# Where does the mass-polarisation term come from, and why does the kinetic energy of HD depend on the origin of the electron coordinates?

I want to remove the overall translation from a molecular Hamiltonian before treating rotation and vibration. With the electrons measured from the centre of mass of the nuclei, the kinetic energy is supposed to contain a term in $(\sum_i\nabla_i)^2$ divided by the total nuclear mass, and no term that mixes nuclear and electronic derivatives. When I measure the electrons of a diatomic molecule from the midpoint of the bond, I get four times the reduced mass in place of the total nuclear mass and, for HD, a mixed term as well.

How is the separation done for a general molecule? Which of the two forms is right, and how do they compare in numbers for HD?

## Answer

Both forms are right: they are one operator written in two sets of coordinates. The derivation below leaves the origin of the electron coordinates free, so that both come out of a single calculation.

### 1. Premises

The molecule consists of $L$ nuclei with masses $M_a$ and positions $\mathbf X_a$, and of $n$ electrons with mass $m_e$, charge $-e$ and positions $\mathbf x_i$. These positions refer to an inertial laboratory frame. The total nuclear mass and the total mass are

$$M_N=\sum_a M_a,\qquad M=M_N+nm_e .$$

We take the particles to be nonrelativistic point charges, with no spin-dependent interactions and no external field. The Hamiltonian is then $H=T+V$, where $V$ is the sum of the Coulomb energies of all pairs and

$$T=-\frac{\hbar^2}{2}\sum_a\frac{1}{M_a}\nabla_{X_a}^2-\frac{\hbar^2}{2m_e}\sum_i\nabla_{x_i}^2 .\tag{1}$$

All vectors are resolved along axes parallel to the laboratory axes, so the rotation of the molecule stays in the internal motion. Derivatives act on functions for which mixed partial derivatives commute and integration by parts over the internal coordinates leaves no surface term.

### 2. The new coordinates

The first new coordinate is the centre of mass of all the particles,

$$\mathbf R=\frac1M\Big(\sum_aM_a\mathbf X_a+m_e\sum_i\mathbf x_i\Big).\tag{2}$$

The arrangement of the nuclei is described by $L-1$ vectors

$$\boldsymbol\rho_k=\sum_a c_{ka}\mathbf X_a,\qquad \sum_a c_{ka}=0,\tag{3}$$

where the constant matrix $c$ has $L-1$ linearly independent rows. Because each row sums to zero, a common translation of the nuclei leaves every $\boldsymbol\rho_k$ unchanged. Because the rank is $L-1$, the null space of $c$ is one-dimensional, and it is therefore spanned by $(1,\dots,1)$.

The electrons are measured from a point $\mathbf O$ that moves with the nuclei:

$$\mathbf s_i=\mathbf x_i-\mathbf O,\qquad \mathbf O=\sum_a w_a\mathbf X_a,\qquad \sum_a w_a=1 .\tag{4}$$

The weights $w_a$ are constants, left open for now. Since they sum to one, $\mathbf O$ follows a translation of the whole molecule, and the $\mathbf s_i$ do not change under it.

This linear transformation is invertible. The $\boldsymbol\rho_k$ fix the nuclear positions up to a common translation, the $\mathbf s_i$ then place the electrons relative to the nuclei, and $\mathbf R$ fixes the remaining translation. The Jacobian is thus a nonzero constant, which can be absorbed into the normalisation of the wave function. The same argument shows that all distances between particles are fixed by the $\boldsymbol\rho_k$ and $\mathbf s_i$, so $V$ does not depend on $\mathbf R$.

### 3. Transforming the derivatives

Write $\nabla_i$ for the gradient with respect to $\mathbf s_i$, with the other new coordinates held fixed, and abbreviate

$$\nabla_e=\sum_i\nabla_i .$$

The electron position $\mathbf x_i$ enters $\mathbf R$ with coefficient $m_e/M$ and its own $\mathbf s_i$ with coefficient $1$. The chain rule gives

$$\nabla_{x_i}=\frac{m_e}{M}\nabla_R+\nabla_i .\tag{5}$$

The nuclear position $\mathbf X_a$ enters $\mathbf R$ with coefficient $M_a/M$, each $\boldsymbol\rho_k$ with coefficient $c_{ka}$, and every one of the $\mathbf s_i$ with coefficient $-w_a$. Hence

$$\nabla_{X_a}=\frac{M_a}{M}\nabla_R+\mathbf A_a,\qquad \mathbf A_a=\sum_k c_{ka}\nabla_{\rho_k}-w_a\nabla_e .\tag{6}$$

The sum $\nabla_e$ appears because moving one nucleus moves the origin, and so shifts all the electron coordinates by the same amount. The sum rules in (3) and (4) give

$$\sum_a\mathbf A_a=-\nabla_e .\tag{7}$$

### 4. Separating the centre of mass

All these operators have constant coefficients and commute, so they can be squared like ordinary vectors. Squaring (5), dividing by $m_e$ and summing over the electrons gives

$$\frac1{m_e}\sum_i\nabla_{x_i}^2=\frac{nm_e}{M^2}\nabla_R^2+\frac2M\nabla_R\cdot\nabla_e+\frac1{m_e}\sum_i\nabla_i^2 .$$

Squaring (6), dividing by $M_a$, summing over the nuclei and using (7) gives

$$\sum_a\frac{\nabla_{X_a}^2}{M_a}=\frac{M_N}{M^2}\nabla_R^2-\frac2M\nabla_R\cdot\nabla_e+\sum_a\frac{\mathbf A_a^2}{M_a}.$$

When the two lines are added, the terms in $\nabla_R\cdot\nabla_e$ cancel, and the coefficient of $\nabla_R^2$ becomes $(M_N+nm_e)/M^2=1/M$. Therefore

$$T=-\frac{\hbar^2}{2M}\nabla_R^2+T_{\rm int},\qquad T_{\rm int}=-\frac{\hbar^2}{2m_e}\sum_i\nabla_i^2-\frac{\hbar^2}{2}\sum_a\frac{\mathbf A_a^2}{M_a}.\tag{8}$$

Neither $T_{\rm int}$ nor $V$ contains $\mathbf R$ or $\nabla_R$. The Schrödinger equation thus has solutions of the form

$$\Psi=e^{i\mathbf P\cdot\mathbf R/\hbar}\,\psi,\qquad E=\frac{P^2}{2M}+E_{\rm int},$$

where $\psi$ depends on the internal coordinates and satisfies $H_{\rm int}\psi=E_{\rm int}\psi$ with $H_{\rm int}=T_{\rm int}+V$. Adding (5) and (6) over all particles gives $\nabla_R$, so $\mathbf P$ is the total momentum. No particular weights $w_a$ were needed: the centre of mass separates for every origin of the form (4).

The origin matters in the last sum of (8). Inserting $\mathbf A_a$ from (6) and collecting terms, we find

$$\begin{aligned}T_{\rm int}={}&-\frac{\hbar^2}{2}\sum_{k,l}G_{kl}\nabla_{\rho_k}\cdot\nabla_{\rho_l}-\frac{\hbar^2}{2m_e}\sum_i\nabla_i^2\\&-\frac{\hbar^2}{2}\eta\,\nabla_e^2+\hbar^2\sum_k b_k\nabla_{\rho_k}\cdot\nabla_e ,\end{aligned}\tag{9}$$

with the coefficients

$$G_{kl}=\sum_a\frac{c_{ka}c_{la}}{M_a},\qquad \eta=\sum_a\frac{w_a^2}{M_a},\qquad b_k=\sum_a\frac{c_{ka}w_a}{M_a}.\tag{10}$$

We write $T_{\rm nuc,int}$ for the first term of (9), whose derivatives are taken at fixed electron coordinates measured from the chosen origin. Its coefficients $G_{kl}$ do not involve the weights. For example, the choice $\boldsymbol\rho_k=\mathbf X_{k+1}-\mathbf X_1$ gives $G_{kl}=\delta_{kl}/M_{k+1}+1/M_1$. The last term of (9) is the electron–nucleus cross term.

### 5. The origin that removes the cross term

The cross term is absent when all the $b_k$ vanish. By (10), this means that the vector with components $w_a/M_a$ lies in the null space of $c$. That space is spanned by $(1,\dots,1)$, so $w_a$ must be proportional to $M_a$, and the condition $\sum_aw_a=1$ fixes the constant:

$$w_a=\frac{M_a}{M_N},\qquad \mathbf O=\mathbf R_N=\frac1{M_N}\sum_aM_a\mathbf X_a .$$

Conversely, these weights give $b_k=\sum_ac_{ka}/M_N=0$. Among the origins (4), the cross term therefore vanishes if and only if the origin is the nuclear centre of mass.

For these weights $\eta=\sum_aM_a/M_N^2=1/M_N$. We write $\mathbf r_i=\mathbf x_i-\mathbf R_N$ for the electron coordinates with this origin, and (8) and (9) become

$$\boxed{\,T=-\frac{\hbar^2}{2M}\nabla_R^2+T_{\rm nuc,int}-\frac{\hbar^2}{2m_e}\sum_i\nabla_i^2-\frac{\hbar^2}{2M_N}\Big(\sum_i\nabla_i\Big)^2\,}\tag{11}$$

The first denominator holds the total mass $M$, and the last holds the nuclear mass $M_N$. The result rests on the premises of section 1 and on the chain rule; no expansion in $m_e/M_N$ and no product form for the internal wave function has been used.

No other choice of weights can remove the last term. To see this, put $w_a=M_a/M_N+\delta_a$, where $\sum_a\delta_a=0$. The part of $\eta$ linear in the $\delta_a$ is $(2/M_N)\sum_a\delta_a=0$, which leaves

$$\eta=\frac1{M_N}+\sum_a\frac{\delta_a^2}{M_a}\ \ge\ \frac1{M_N}.\tag{12}$$

The nuclear centre of mass thus gives this term its smallest possible coefficient.

### 6. What the mass-polarisation term means

I call the whole last term of (11) the mass-polarisation term, $T_{\rm mp}$. Consider a state with $\mathbf P=0$, on which $\nabla_R$ gives zero. By (5), the total momentum of the electrons is then $\mathbf p_e=-i\hbar\nabla_e$. By (6) and (7), the total momentum of the nuclei is $-\mathbf p_e$. Hence

$$T_{\rm mp}=\frac{\mathbf p_e^2}{2M_N}$$

is the kinetic energy with which the nuclei, taken together, recoil against the electrons. As the square of a Hermitian operator divided by a positive mass, it has a non-negative expectation value.

Expanding the square separates one-electron terms from pair terms:

$$-\frac{\hbar^2}{2m_e}\sum_i\nabla_i^2+T_{\rm mp}=-\frac{\hbar^2}{2\mu_e}\sum_i\nabla_i^2-\frac{\hbar^2}{M_N}\sum_{i<j}\nabla_i\cdot\nabla_j ,\tag{13}$$

where $1/\mu_e=1/m_e+1/M_N$. The one-electron part replaces the electron mass by the reduced mass $\mu_e$. The pair part is $\sum_{i<j}\mathbf p_i\cdot\mathbf p_j/M_N$ with $\mathbf p_i=-i\hbar\nabla_i$, so it measures the correlation between the momenta of different electrons. For one nucleus and one electron there is no $\boldsymbol\rho_k$ and no pair, and (13) is the kinetic energy of the two-body problem with its reduced mass.

### 7. Diatomic molecules

For two nuclei $A$ and $B$, take the single internal nuclear vector $\mathbf r=\mathbf X_B-\mathbf X_A$, so that $c_A=-1$ and $c_B=1$. Equation (10) gives $G=1/M_A+1/M_B$, and therefore

$$T_{\rm nuc,int}=-\frac{\hbar^2}{2\mu}\nabla_r^2,\qquad \mu=\frac{M_AM_B}{M_A+M_B}.\tag{14}$$

Every origin of the form (4) now lies on the internuclear axis and can be written as $\mathbf O=\mathbf R_N+\lambda\mathbf r$. Its weights are $w_A=M_A/M_N-\lambda$ and $w_B=M_B/M_N+\lambda$. From (10) and (12),

$$b=\frac{w_B}{M_B}-\frac{w_A}{M_A}=\frac\lambda\mu,\qquad \eta=\frac1{M_N}+\frac{\lambda^2}{\mu}.$$

The three terms of (9) that contain $1/\mu$ form a complete square:

$$T_{\rm int}=-\frac{\hbar^2}{2\mu}\big(\nabla_r-\lambda\nabla_e\big)^2-\frac{\hbar^2}{2m_e}\sum_i\nabla_i^2-\frac{\hbar^2}{2M_N}\nabla_e^2 .\tag{15}$$

For $\lambda=0$ this is the internal part of (11). The geometric centre, or midpoint, has $w_A=w_B=1/2$, which corresponds to

$$\lambda=\lambda_g=\frac{M_A-M_B}{2M_N}.$$

For these weights (10) gives $\eta=1/(4\mu)$ and $b=-\kappa/2$, where $\kappa=1/M_A-1/M_B$. The midpoint form is thus

$$T_{\rm int}=-\frac{\hbar^2}{2\mu}\nabla_r^2-\frac{\hbar^2}{2m_e}\sum_i\nabla_i^2-\frac{\hbar^2}{8\mu}\nabla_e^2-\frac{\hbar^2\kappa}{2}\nabla_r\cdot\nabla_e .\tag{16}$$

This is the form you found, with the sign of the cross term belonging to the convention that $\mathbf r$ points from $A$ to $B$. Equating the two expressions for $\eta$ gives the identity

$$\frac1{4\mu}=\frac1{M_N}+\frac{\lambda_g^2}{\mu}.\tag{17}$$

For equal masses, $\lambda_g=\kappa=0$ and $4\mu=M_N$, and the two forms coincide.

For unequal masses they differ because $\nabla_r$ denotes two different derivatives. Since $\mathbf r_i=\mathbf s_i+\lambda\mathbf r$, one physical state is described by two functions related by

$$\psi_\lambda(\mathbf r,\mathbf s_i)=\psi_0(\mathbf r,\mathbf s_i+\lambda\mathbf r).$$

Differentiating this relation with respect to $\mathbf r$ gives

$$\nabla_r\big|_{\mathbf r_i}=\nabla_r\big|_{\mathbf s_i}-\lambda\nabla_e ,\tag{18}$$

which is the bracket in (15). At each $\mathbf r$, the map from $\psi_0$ to $\psi_\lambda$ is a translation of the electron coordinates, so it is invertible and preserves scalar products. The two internal Hamiltonians are therefore unitarily equivalent. They have the same spectrum, and they give the same transition moments when the dipole operator is transformed along with them.

### 8. Symmetry and the dipole operator of HD

From here on, $A$ is the proton, $B$ is the deuteron, $n=2$, and $\mathbf s_i$ is measured from the midpoint. The nuclei then sit at $-\mathbf r/2$ and $+\mathbf r/2$ and carry equal charges. Consider the inversion $\mathbf s_i\to-\mathbf s_i$ of both electrons at fixed $\mathbf r$. It exchanges each electron's distances to the two nuclei and preserves the distance between the electrons, so it leaves $V$ unchanged.

The inversion reverses $\nabla_e$. The first three terms of (16) are therefore even under it, and the cross term is odd. In midpoint coordinates, the whole breaking of this even–odd (g–u) symmetry is contained in the term proportional to $\kappa$.

The electric dipole operator is

$$\mathbf d=e(\mathbf X_A+\mathbf X_B-\mathbf x_1-\mathbf x_2)=-e(\mathbf s_1+\mathbf s_2)=2\lambda_ge\,\mathbf r-e(\mathbf r_1+\mathbf r_2).\tag{19}$$

Its midpoint form shows that it is odd under the inversion. Without the cross term, the eigenstates could be classified as even or odd, and $\mathbf d$ would have no matrix element between two even states. An electric-dipole transition between two rotation–vibration levels of HD that are both even in that limit thus owes its intensity to the cross term.

Moving the origin to the nuclear centre of mass does not restore the symmetry. By (18), the inversion turns the derivative at fixed $\mathbf r_i$, which is $\nabla_r-\lambda_g\nabla_e$ in midpoint coordinates, into $\nabla_r+\lambda_g\nabla_e$. In (11) the asymmetry is therefore contained in $T_{\rm nuc,int}$.

### 9. Numerical illustration: HD with the two origins

**The quantity to compare.** Take a normalised trial state $\psi=\chi(\mathbf r)\,\phi$, where the electronic function $\phi$ is real and normalised for every $\mathbf r$. Let angle brackets denote integration over the electron coordinates. Differentiating the normalisation gives $\langle\phi\nabla_r\phi\rangle=0$. Also $\langle\phi\nabla_e\phi\rangle=0$, because it is the integral of the gradient of $\phi^2/2$.

Now insert $\psi$ into the expectation value of (15) and integrate by parts. The terms linear in $\nabla_r\chi$ are multiplied by these two vanishing integrals, so

$$\langle\psi|H_{\rm int}|\psi\rangle=\int d^3r\,\Big[\frac{\hbar^2}{2\mu}|\nabla_r\chi|^2+(U+W)|\chi|^2\Big].$$

Here $U$ is the expectation value in $\phi$ of $V$ plus the electronic kinetic energy with mass $m_e$. The remainder is the diagonal correction to the potential for nuclear motion,

$$W=\frac{\hbar^2}{2\mu}\big\langle|(\nabla_r-\lambda\nabla_e)\phi|^2\big\rangle+\frac{\hbar^2}{2M_N}\big\langle|\nabla_e\phi|^2\big\rangle .\tag{20}$$

**The model.** For the spatial part of the electronic singlet we assume a symmetrised product of Gaussian orbitals, one on each nucleus:

$$\phi\propto u_A(\mathbf s_1)u_B(\mathbf s_2)+u_B(\mathbf s_1)u_A(\mathbf s_2),\qquad u_{A,B}(\mathbf s)=e^{-\alpha|\mathbf s\pm\mathbf r/2|^2}.$$

The exponent $\alpha$ is an assumed constant, independent of $\mathbf r$. In the variables $\mathbf S=\mathbf s_1+\mathbf s_2$ and $\mathbf q=\mathbf s_1-\mathbf s_2$, the function factorises as $\phi=f(\mathbf S)\,g(\mathbf q;\mathbf r)$, with separately normalised factors

$$f\propto e^{-\alpha S^2/2},\qquad g\propto e^{-\alpha|\mathbf q+\mathbf r|^2/2}+e^{-\alpha|\mathbf q-\mathbf r|^2/2}\propto e^{-\alpha q^2/2}\cosh(\alpha\,\mathbf q\cdot\mathbf r).$$

The gradients are $\nabla_1=\nabla_S+\nabla_q$ and $\nabla_2=\nabla_S-\nabla_q$, so $\nabla_e=2\nabla_S$. Since $\nabla_Sf=-\alpha\mathbf Sf$ and the mean of $S^2$ is $3/(2\alpha)$,

$$\langle|\nabla_Sf|^2\rangle=\frac{3\alpha}{2},\qquad \langle|\nabla_e\phi|^2\rangle=6\alpha .\tag{21}$$

For the nuclear derivative at fixed $\mathbf s_i$, put $\sigma=e^{-\alpha r^2}$ and let a bar denote the average over $\mathbf q$ with the normalised weight proportional to $e^{-\alpha q^2}$. Completing the square shows that $\cosh(2\alpha\,\mathbf q\cdot\mathbf r)$ has the average $1/\sigma$, and that $q^2$ times this function has the average $[3/(2\alpha)+r^2]/\sigma$. The double-angle formulas then give

$$C\equiv\overline{\cosh^2(\alpha\,\mathbf q\cdot\mathbf r)}=\frac{1+\sigma}{2\sigma},\qquad \overline{q^2\sinh^2(\alpha\,\mathbf q\cdot\mathbf r)}=\frac{1}{2\sigma}\Big[\frac{3(1-\sigma)}{2\alpha}+r^2\Big].$$

The normalised $g$ carries a factor $C^{-1/2}$, which also depends on $\mathbf r$. Differentiating both this factor and the hyperbolic cosine, we obtain

$$K\equiv\langle|\nabla_rg|^2\rangle=\frac{\alpha^2}{C}\,\overline{q^2\sinh^2(\alpha\,\mathbf q\cdot\mathbf r)}-\Big|\frac{\nabla_rC}{2C}\Big|^2 .$$

With $\nabla_rC/(2C)=\alpha\mathbf r/(1+\sigma)$, this becomes

$$K=\frac{3\alpha}{2}\,\frac{1-\sigma}{1+\sigma}+\frac{\alpha^2r^2\sigma}{(1+\sigma)^2}.\tag{22}$$

The mixed integral $\langle\nabla_r\phi\cdot\nabla_e\phi\rangle$ vanishes, because its integrand is odd in $\mathbf S$. In midpoint coordinates the cross term thus has zero mean, and (16) gives

$$W=\frac{\hbar^2K}{2\mu}+\frac{3\hbar^2\alpha}{4\mu}.\tag{23}$$

With the origin at the nuclear centre of mass, the derivative is taken at fixed $\mathbf r_i$. By (18) and (21), its squared norm is $K+6\alpha\lambda_g^2$, so (11) gives

$$W=\frac{\hbar^2}{2\mu}\big(K+6\alpha\lambda_g^2\big)+\frac{3\hbar^2\alpha}{M_N}.\tag{24}$$

The identity (17) shows that (23) and (24) are equal.

To find the pair part of $T_{\rm mp}$, use $\nabla_1\cdot\nabla_2=\nabla_S^2-\nabla_q^2$. When normalised, the two Gaussians in $g$ have overlap $\sigma$. The gradient of each has squared norm $3\alpha/2$, and the scalar product of their gradients is $\sigma(3\alpha/2-\alpha^2r^2)$. Hence $\langle|\nabla_qg|^2\rangle=3\alpha/2-\alpha^2r^2\sigma/(1+\sigma)$, and with (21),

$$-\frac{\hbar^2}{M_N}\langle\phi\,\nabla_1\cdot\nabla_2\phi\rangle=\frac{\hbar^2}{M_N}\,\frac{\alpha^2r^2\sigma}{1+\sigma}.\tag{25}$$

**The numbers.** Take the nuclear masses $M_A=$ 1.007276 amu and $M_B=$ 2.013553 amu as given. They yield $M_N=$ 3.0208 amu, $\mu=$ 0.67141 amu and $\lambda_g=$ −0.1666. The coefficient of $\nabla_e^2$ is larger in the midpoint form by the factor $M_N/(4\mu)=$ 1.125.

We assume the model values $r=$ 0.75 Å and $\alpha=$ 1.5 Å$^{-2}$, so the energies below are those of the model. The midpoint lies 0.125 Å from the nuclear centre of mass, towards the proton. Further, $\sigma=$ 0.430 and $K=$ 1.16 Å$^{-2}$. The contributions to $W$, divided by $hc$ and given in cm$^{-1}$, are:

| Term | Origin at nuclear centre of mass | Origin at geometric centre |
|---|---|---|
| $\nabla_r^2$ | 35.5 | 29.2 |
| $\nabla_e^2$ | 50.2 | 56.5 |
| $\nabla_r\cdot\nabla_e$ | absent | 0 |
| Total | 85.7 | 85.7 |

Of the mass-polarisation energy in the first column of numbers, 4.2 cm$^{-1}$ is the pair part (25). The remaining 46.0 cm$^{-1}$ is the reduced-mass part of (13).

The plot below follows the three contributions to (20) as the origin moves along the bond from the proton ($\lambda=$ −0.667) to the deuteron ($\lambda=$ 0.333), at fixed $r=$ 0.75 Å and $\alpha=$ 1.5 Å$^{-2}$. Each contribution depends on the origin, but their sum stays at 85.7 cm$^{-1}$. The two zeros of the cross term are the origins of the table: the midpoint at $\lambda_g=$ −0.1666, where its mean vanishes, and the nuclear centre of mass at $\lambda=0$, where the operator itself is absent.

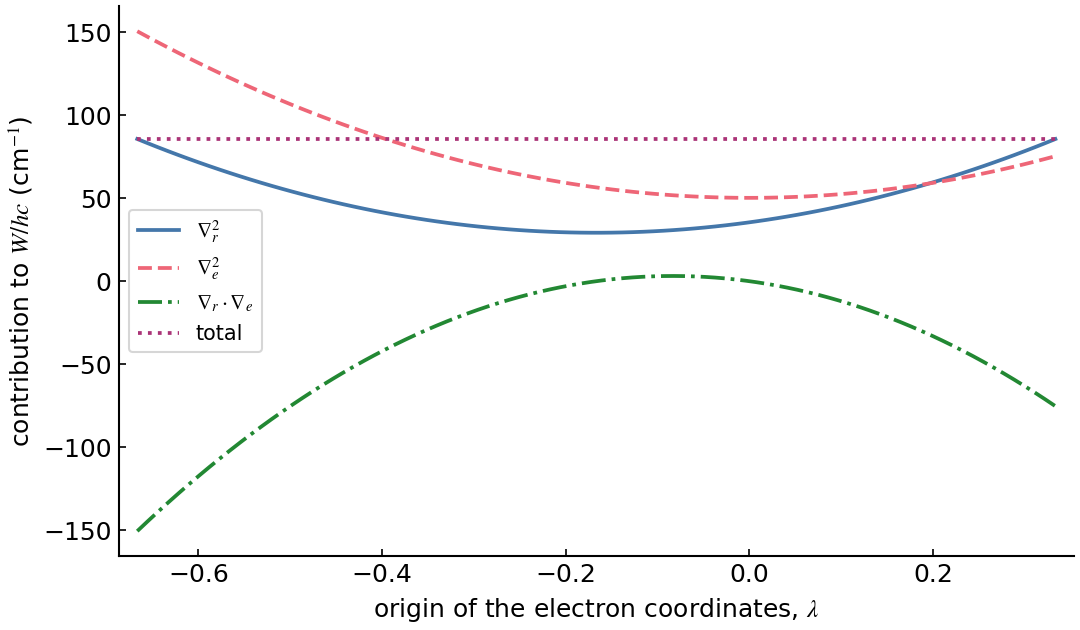

Moving the origin from the nuclear centre of mass to the geometric centre transfers the energy $3\hbar^2\alpha\lambda_g^2/\mu$, or 6.3 cm$^{-1}$, from the $\nabla_r^2$ term to the $\nabla_e^2$ term. Combining the derivative at fixed midpoint coordinates with the coefficient $1/M_N$ of (11) would lose this amount. When each form is used with its own coordinates, both give the same correction of 85.7 cm$^{-1}$.